Spreading resistance over a metal electrode: the assumption of a resistance-free back interface

In scanning spreading resistance microscopy a probe drives a current I through a small contact, and the measured resistance is converted into a resistivity ρ. For a disc contact of radius a on a layer of thickness t ≫ a over a perfect conductor, the resistance to first order in a/t is

R₀ = ρ/(4a) − ρ ln 2/(2πt).  (1)

The first term is the resistance of a half-space, and the second is the reduction caused by the conducting substrate. Equation (1) assumes that the bottom face of the layer is at the potential of the electrode. An ohmic interface does not guarantee this: its voltage drop is proportional to the current density, but the constant of proportionality need not be zero. We call that constant ρᵢ, the specific interface resistance (in Ω cm²), and carry it through the derivation.

The model

The layer fills 0 < z < t and is laterally unbounded; r is the distance from the axis of the contact. The layer obeys the local form of Ohm's law with a uniform, isotropic resistivity, so the steady potential V satisfies Laplace's equation. On the top face, z = 0, the disc r ≤ a is an equipotential with no contact resistance of its own, and the remaining surface is insulating. The electrode is an equipotential at V = 0, and ρᵢ is uniform and independent of current.

The current density reaching the bottom face is −(1/ρ) ∂V/∂z. It must equal the current density crossing the interface, V/ρᵢ. Hence

V + ℓ ∂V/∂z = 0 at z = t, with ℓ = ρᵢ/ρ.  (2)

The length ℓ is the thickness of layer material that has the same resistance per unit area as the interface. The assumption behind (1) enters here: it sets ℓ = 0, which reduces (2) to V = 0.

From the boundary condition to the resistance

Decompose the potential into radial modes J₀(kr), where J₀ is the Bessel function of order zero. We define the Hankel transform of a function f(r) as ∫₀^∞ f(r) J₀(kr) r dr; its inverse has the same form with k and r exchanged. By Laplace's equation each mode depends on depth through sinh and cosh of k(t − z). The combination that satisfies (2) is

sinh k(t − z) + kℓ cosh k(t − z).

At the top face, the ratio of this mode's potential to its injected current density is ρK/k. With x = kt and β = ℓ/t,

K = (tanh x + βx)/(1 + βx tanh x).  (3)

A half-space has K = 1. For any β ≥ 0, K lies between tanh x and coth x, so |K − 1| ≤ coth x − 1, a bound that decays as exp(−2x).

Now inject the current density of a disc on a half-space, j(r) = I/[2πa√(a² − r²)] for r < a. Its transform is (I/2π) sin(ka)/(ka), and the surface potential is

V(r, 0) = (ρI/2π) ∫₀^∞ K [sin(ka)/(ka)] J₀(kr) dk.  (4)

Split K into 1 and K − 1. The first part gives an integral equal to π/(2a) everywhere on the disc, and thus the resistance ρ/(4a). The second part is cut off at k of order 1/t, where ka and kr are small. Replacing sin(ka)/(ka) and J₀(kr) by 1 in this part leaves a potential that is uniform over the disc, and

R = ρ/(4a) + [ρ/(2πt)] ∫₀^∞ (K − 1) dx.  (5)

The error of this step can be bounded. On the disc, the product of the two replaced factors differs from 1 by at most k²(a²/6 + r²/4) ≤ 5k²a²/12. Also, ∫₀^∞ x²(coth x − 1) dx = ζ(3)/2, where ζ is the Riemann zeta function. So V(r, 0)/I differs from (5) by at most

E = 5ζ(3) ρa²/(48πt³).  (6)

By Green's reciprocity theorem, the voltage of the true equipotential disc is the average of (4) weighted by the true current density, which is non-negative by the maximum principle. The bound E therefore holds for the resistance itself, at every β.

For β = 0, K = tanh x and ∫₀^∞ (tanh x − 1) dx = −ln 2. Equation (5) then becomes (1).

The first correction

Subtracting the ideal case from (3) gives

K − tanh x = βx sech²x/(1 + βx tanh x).

The resistance is therefore R = R₀ + ΔR, with

ΔR = [ρ/(2πt)] ∫₀^∞ βx sech²x/(1 + βx tanh x) dx.  (7)

The integrand is positive and increases with β, so interface resistance works against the substrate term of (1). For β ≪ 1, set the denominator to 1. Integration by parts gives ∫₀^∞ x sech²x dx = ∫₀^∞ (1 − tanh x) dx = ln 2, and the first correction is

ΔR₁ = βρ ln 2/(2πt) = ρᵢ ln 2/(2πt²).  (8)

It depends on neither the resistivity of the layer nor the contact radius. A power balance shows why. For ℓ = 0 and a ≪ t, the current density arriving at the electrode has the transform (I/2π) sech kt, so its spread is set by t. By Parseval's theorem, its square integrates over the interface to I² ln 2/(2πt²). Multiplying by ρᵢ gives the power dissipated there, I²ΔR₁. The interface thus acts as a series resistor of area 2πt²/ln 2, the area of a disc of radius 1.70 t.

To see how far (8) can be trusted, use 1 − y ≤ 1/(1 + y) ≤ 1 with y = βx tanh x. A further integration by parts gives ∫₀^∞ x² sech²x tanh x dx = ln 2, so

(1 − β) ΔR₁ ≤ ΔR ≤ ΔR₁.  (9)

The lower bound is also the expansion of (7) through second order in β. To that order the substrate term of (1) is multiplied by 1 − β + β², which matches the expansion of 1/(1 + β). Hence

R ≈ ρ/(4a) − ρ ln 2/[2π(t + ℓ)].  (10)

A small interface resistance makes the electrode appear deeper by ℓ.

Size for a boron-doped diamond film

Take a model of a boron-doped diamond film on a metal electrode, with a thickness of 500 nm. We assume a resistivity of 0.1 Ω cm, a contact radius of 25 nm and an interface resistance of 5 × 10⁻⁷ Ω cm². The results below belong to this model and are not measured properties of diamond.

These values give a/t = 0.050, ℓ = 50 nm and β = 0.10. The half-space term is 10000 Ω and the ideal substrate lowers it by 221 Ω, so R₀ = 9779 Ω.

The first correction (8) is ΔR₁ = 22.1 Ω, and the full integral (7) gives ΔR = 20.2 Ω. The bound (6) is E = 0.20 Ω. Even counted twice, once for R and once for R₀, it is less than a twentieth of ΔR, so the interface correction is resolved by a calculation at first order in a/t.

An engineer who converts the reading with (1) obtains the apparent resistivity ρ(1 + ΔR/R₀). For small a/t and β the relative error is

ΔR/R₀ ≈ (2 ln 2/π)(a/t) β.  (11)

In the model, the interface cancels 9.1 % of the substrate term, yet it raises the apparent resistivity by just 0.21 %, because the substrate term is itself of order a/t. The table repeats the calculation for four other assumed interface resistances.

ρᵢ (Ω cm²) | β | ΔR₁ from (8) (Ω) | ΔR from (7) (Ω) | ΔR/R₀ (%)
1 × 10⁻⁷ | 0.020 | 4.41 | 4.33 | 0.044
1 × 10⁻⁶ | 0.20 | 44.1 | 37.4 | 0.38
1 × 10⁻⁵ | 2.0 | 441 | 191 | 2.0
1 × 10⁻⁴ | 20 | 4410 | 491 | 5.0

In the last two rows β exceeds 1, and (8) overestimates (7) by more than a factor of two.

Because (7) increases with β, there is a single value at which it cancels the substrate term of (1). Setting the integral in (7) equal to ln 2 gives β = 2.62, or ρᵢ = 1.3 × 10⁻⁵ Ω cm² for the model film. At that value the film reads as a half-space, to first order in a/t. Above it, as in the last row, the resistance exceeds ρ/(4a), and the substrate correction in (1) has the wrong sign. For that correction to be accurate to a small fraction of itself, the condition t ≫ a must be joined by a second one, ρᵢ ≪ ρt.

Setting (7) equal to the substrate term of (1) locates a crossing in the plot of ΔR against ρᵢ, drawn for the model film with t = 500 nm and ρ = 0.1 Ω cm: the full integral passes 221 Ω at ρᵢ = 1.3 × 10⁻⁵ Ω cm². The first correction (8) and the increase R − R₀ given by (10) both follow (7) for β ≪ 1. At larger β, (8) rises far above it, while the deeper electrode of (10) only approaches the substrate term from below and so misses the change of sign.

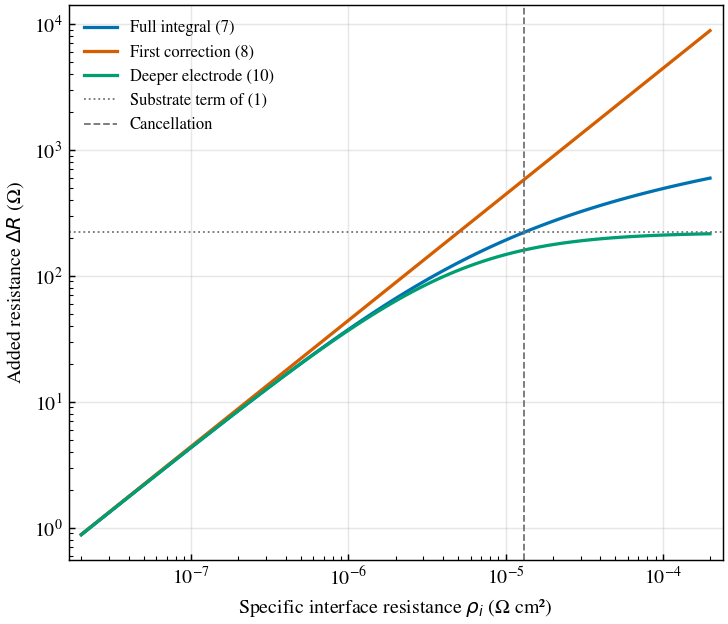

